\section*{Moisture rebound in a sealed polymer pod}

A carrier with cyclic-olefin polymer walls is purged until its gas is dry, then sealed. Water dissolved in the walls diffuses to the inner face and enters the gas. The task is to find the gas concentration $C(t)$ after sealing. Cover the text below each \textbf{Predict} prompt, write down your answer, and read on.

\subsection*{1. The model and its conventions}

Let $x\ge 0$ measure depth into the wall from its inner face. The wall holds water at concentration $c(x,t)$, and the well-mixed gas holds it at $C(t)$, both in mass per volume. The gas volume is $V$, the inner wall area is $A$, and the diffusivity $D$ is constant. The partition coefficient $K$ is the equilibrium ratio of wall concentration to gas concentration, so it has no unit. Subscripts $x$ and $t$ denote partial derivatives.

Four statements define the problem:
\begin{equation}
c_t = D\,c_{xx}, \qquad x>0,\ t>0, \label{eq:diff}
\end{equation}
\begin{equation}
c(0,t)=K\,C(t), \label{eq:part}
\end{equation}
\begin{equation}
V\,\frac{dC}{dt}=A D\,c_x(0,t), \label{eq:bal}
\end{equation}
\begin{equation}
c(x,0)=c_0\ \ (x>0), \qquad C(0)=0, \qquad c\to c_0\ \ (x\to\infty). \label{eq:init}
\end{equation}
The sign in (\ref{eq:bal}) is positive because a concentration that rises with depth drives water towards $x=0$, and so into the gas.

\textbf{Predict:} which combination of $K$, $A$, $V$ and $D$ sets the time scale?

Differentiate (\ref{eq:part}) in time and insert (\ref{eq:bal}):
\begin{equation}
c_t(0,t)=hD\,c_x(0,t), \qquad h=\frac{KA}{V}. \label{eq:surf}
\end{equation}
Here $h$ is an inverse length. Combined with $D$ it gives
\begin{equation}
a=h\sqrt{D}=\frac{KA\sqrt{D}}{V}, \label{eq:a}
\end{equation}
whose square is an inverse time. The result to be derived is
\begin{equation}
C(t)=\frac{c_0}{K}\left[1-e^{a^2t}\,\mathrm{erfc}\!\left(a\sqrt{t}\right)\right]. \label{eq:result}
\end{equation}

\subsection*{2. First derivation: Laplace transform in time}

Write $\bar c(x,s)=\int_0^\infty e^{-st}c(x,t)\,dt$ for real $s>0$, and likewise $\bar C(s)$. With the initial condition, (\ref{eq:diff}) becomes an ordinary differential equation in $x$:
\begin{equation}
D\,\bar c_{xx}=s\,\bar c-c_0 .
\end{equation}

\textbf{Predict:} its general solution contains a growing and a decaying exponential. Which one survives?

The concentration stays finite deep in the wall, so the growing one is dropped:
\begin{equation}
\bar c=\frac{c_0}{s}+B\,e^{-x\sqrt{s/D}} .
\end{equation}
The partition condition fixes $B=K\bar C-c_0/s$. The gradient at the face is therefore
\begin{equation}
\bar c_x(0,s)=\sqrt{\frac{s}{D}}\left(\frac{c_0}{s}-K\bar C\right).
\end{equation}
Since $C(0)=0$, the gas balance transforms to
\begin{equation}
V s\,\bar C=A\sqrt{Ds}\left(\frac{c_0}{s}-K\bar C\right).
\end{equation}
Collect the terms in $\bar C$, divide by $V\sqrt{s}$, and use $A\sqrt{D}/V=a/K$:
\begin{equation}
\bar C(s)=\frac{c_0}{K}\,\frac{a}{s\left(\sqrt{s}+a\right)} . \label{eq:Cbar}
\end{equation}

To invert this, separate a term $1/s$, which is the transform of 1:
\begin{equation}
\frac{a}{s(\sqrt{s}+a)}=\frac{1}{s}-\frac{1}{\sqrt{s}\,(\sqrt{s}+a)} . \label{eq:split}
\end{equation}

\textbf{Predict:} which function of time must the last term represent if (\ref{eq:result}) is right?

It must be $e^{a^2t}\,\mathrm{erfc}(a\sqrt t)$. Compute the transform of that function for $s>a^2$. Its second factor has the derivative
\begin{equation}
\frac{d}{dt}\,\mathrm{erfc}(a\sqrt t)=-\frac{a\,e^{-a^2t}}{\sqrt{\pi t}} .
\end{equation}
Integration by parts then gives
\begin{equation}
\int_0^\infty e^{-(s-a^2)t}\,\mathrm{erfc}(a\sqrt t)\,dt
=\frac{1}{s-a^2}\left[1-a\int_0^\infty\frac{e^{-st}}{\sqrt{\pi t}}\,dt\right].
\end{equation}
The remaining integral equals $1/\sqrt{s}$, so the right-hand side is
\begin{equation}
\frac{1}{s-a^2}\,\frac{\sqrt{s}-a}{\sqrt{s}}=\frac{1}{\sqrt{s}\,(\sqrt{s}+a)} .
\end{equation}
This is the last term of (\ref{eq:split}). By Lerch's theorem, two continuous functions whose transforms agree for all sufficiently large $s$ are equal. Hence (\ref{eq:result}) follows.

\subsection*{3. Second derivation: a conserved combination in space}

This route keeps time as it is and removes the awkward boundary condition instead. Define
\begin{equation}
q(x,t)=c_x+h\,(c_0-c) . \label{eq:q}
\end{equation}
Because (\ref{eq:diff}) is linear with constant $D$, $q$ also obeys $q_t=D\,q_{xx}$.

\textbf{Predict:} what boundary condition does $q$ satisfy at $x=0$?

Differentiate (\ref{eq:q}), replace $c_{xx}$ by $c_t/D$, and use (\ref{eq:surf}):
\begin{equation}
q_x(0,t)=\frac{c_t(0,t)}{D}-h\,c_x(0,t)=0 .
\end{equation}
So $q$ diffuses in front of a closed face, and its total is conserved. To find that total, note that the gas holds exactly the water lost by the wall:
\begin{equation}
\int_0^\infty (c_0-c)\,dx=\frac{V C}{A} . \label{eq:mass}
\end{equation}
Therefore
\begin{equation}
\int_0^\infty q\,dx=c_0-c(0,t)+h\,\frac{VC}{A}=c_0-KC+KC=c_0 .
\end{equation}

\textbf{Predict:} where does this total sit just after sealing?

Take a smooth test function $\varphi(x)$, bounded together with its derivative. Integration by parts gives
\begin{equation}
\int_0^\infty q\varphi\,dx=\left[c_0-c(0,t)\right]\varphi(0)+\int_0^\infty (c_0-c)(\varphi'+h\varphi)\,dx .
\end{equation}
The maximum principle keeps $0\le c\le c_0$. By (\ref{eq:mass}), the last integral is then bounded by a constant times $VC/A$, which vanishes as $t\to0$. In the same limit $c(0,t)=KC\to0$, so the right-hand side tends to $c_0\varphi(0)$. The whole amount $c_0$ starts at the closed face.

Reflect the half-line about $x=0$. The closed face becomes a symmetry plane, and the source on the full line has strength $2c_0$. The Gaussian heat kernel gives
\begin{equation}
q(x,t)=\frac{2c_0}{\sqrt{4\pi Dt}}\,e^{-x^2/(4Dt)}=\frac{c_0}{\sqrt{\pi Dt}}\,e^{-x^2/(4Dt)} .
\end{equation}

\textbf{Predict:} with $q$ known, how is $c$ recovered?

Definition (\ref{eq:q}) is a first-order differential equation in $x$. Multiply it by $e^{-hx}$:
\begin{equation}
\frac{\partial}{\partial x}\left[e^{-hx}(c-c_0)\right]=e^{-hx}q .
\end{equation}
Integrate from $x$ to infinity, where the bracket vanishes:
\begin{equation}
c_0-c(x,t)=\frac{c_0}{\sqrt{\pi Dt}}\int_x^\infty e^{-h(y-x)}\,e^{-y^2/(4Dt)}\,dy . \label{eq:depl}
\end{equation}
Complete the square with $u=y/(2\sqrt{Dt})+h\sqrt{Dt}$, for which
\begin{equation}
\frac{y^2}{4Dt}+hy=u^2-h^2Dt, \qquad dy=2\sqrt{Dt}\,du .
\end{equation}
The profile is
\begin{equation}
c(x,t)=c_0\left[1-e^{hx+h^2Dt}\,\mathrm{erfc}\!\left(\frac{x}{2\sqrt{Dt}}+h\sqrt{Dt}\right)\right]. \label{eq:profile}
\end{equation}
Set $x=0$, divide by $K$, and use $h\sqrt D=a$. This is (\ref{eq:result}) again.

\subsection*{4. What each route assumes}

\textbf{Both routes} assume planar one-dimensional diffusion with constant $D$, a linear partition law with constant $K$, local equilibrium at the inner face, well-mixed gas, no leak or other water source, a uniform initial wall and initially dry gas. Both also take the wall as semi-infinite.

\textbf{The Laplace route} further assumes that the transforms exist, that $\bar c$ stays bounded at depth, and that $C$ is continuous, so that Lerch's theorem identifies it.

\textbf{The conserved-combination route} further assumes that the water lost per area is finite, that $c-c_0$ and $c_x$ vanish at depth, and that the maximum principle holds. It needs no transform in time. It does need $h$ to be constant, since otherwise $q$ would not obey the diffusion equation.

\textbf{How long is the wall semi-infinite?} Let the real wall have thickness $L$, with its outer face held at $c_0$ by room air. In (\ref{eq:depl}) the factor $e^{-h(y-x)}$ is at most 1, so the semi-infinite solution obeys
\begin{equation}
0\le c_0-c(L,t)\le c_0\,\mathrm{erfc}\!\left(\frac{L}{2\sqrt{Dt}}\right). \label{eq:bound}
\end{equation}
Subtract this solution from the finite-wall solution. The difference starts at zero, obeys (\ref{eq:diff}) and (\ref{eq:surf}), and equals $c_0-c(L,t)$ at $x=L$. A new positive maximum cannot form at the inner face: there $c_x$ of the difference would be negative, and (\ref{eq:surf}) would make the value fall. The maximum principle therefore limits the difference by the bound in (\ref{eq:bound}), which grows with time. The error in $C$ is at most
\begin{equation}
\Delta C\le\frac{c_0}{K}\,\mathrm{erfc}\!\left(\frac{L}{2\sqrt{Dt}}\right). \label{eq:err}
\end{equation}

\subsection*{5. Try it on a model pod}

Take a model pod with $V=$ 0.03 m$^3$, $A=$ 0.6 m$^2$ and $L=$ 2 mm. The assumed wall parameters are $D=$ 10⁻¹¹ m$^2$\,s$^{-1}$, $K=$ 5 and $c_0=$ 50 g\,m$^{-3}$. The numbers that follow belong to this model.

\textbf{Predict:} if the waiting time is quadrupled, by what factor does $C$ rise at early times?

Expand (\ref{eq:result}) for small $a\sqrt t$:
\begin{equation}
C(t)\simeq\frac{2Ac_0}{V}\sqrt{\frac{Dt}{\pi}} . \label{eq:early}
\end{equation}
The early rise goes as $\sqrt t$, so the factor is 2. The partition coefficient has cancelled: at fixed $c_0$, the first water to arrive is set by diffusion in the wall.

Now compare with the full formula. After 2500 s it gives $C=$ 0.176 g\,m$^{-3}$. After 10000 s, four times as long, $a\sqrt t=$ 0.0316 and $C=$ 0.347 g\,m$^{-3}$. The ratio is 1.97, slightly below 2 because the water already in the gas opposes further release. At the later time, (\ref{eq:err}) limits the finite-wall error to 7.7 × 10⁻⁵ g\,m$^{-3}$.

\textbf{Predict:} what value does the semi-infinite model approach at long times?

For $z>0$, replacing $1$ by $u/z\ge1$ in the integrand of $\mathrm{erfc}$ gives
\begin{equation}
e^{z^2}\mathrm{erfc}(z)<\frac{2e^{z^2}}{\sqrt\pi}\int_z^\infty\frac{u}{z}\,e^{-u^2}\,du=\frac{1}{z\sqrt\pi} .
\end{equation}
With $z=a\sqrt t$ the correction vanishes as $t\to\infty$, and $C$ approaches $c_0/K=$ 10 g\,m$^{-3}$, the gas concentration in equilibrium with the undepleted wall.

The full result (\ref{eq:result}) follows the early-time law (\ref{eq:early}) at small $a\sqrt t$, then bends below it and levels off towards equilibrium, while the early-time law keeps rising. Both are plotted for the semi-infinite wall as $KC/c_0$ against $a\sqrt t$, which leaves no other parameter to fix. The vertical line marks the model pod after 10000 s, still well within the early rise.

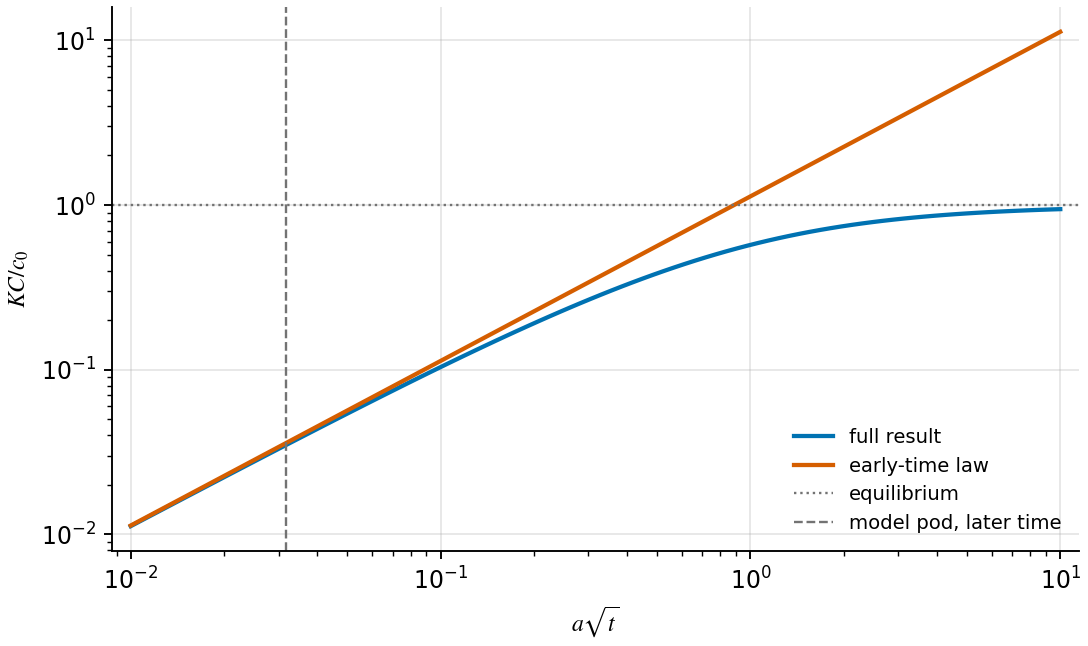

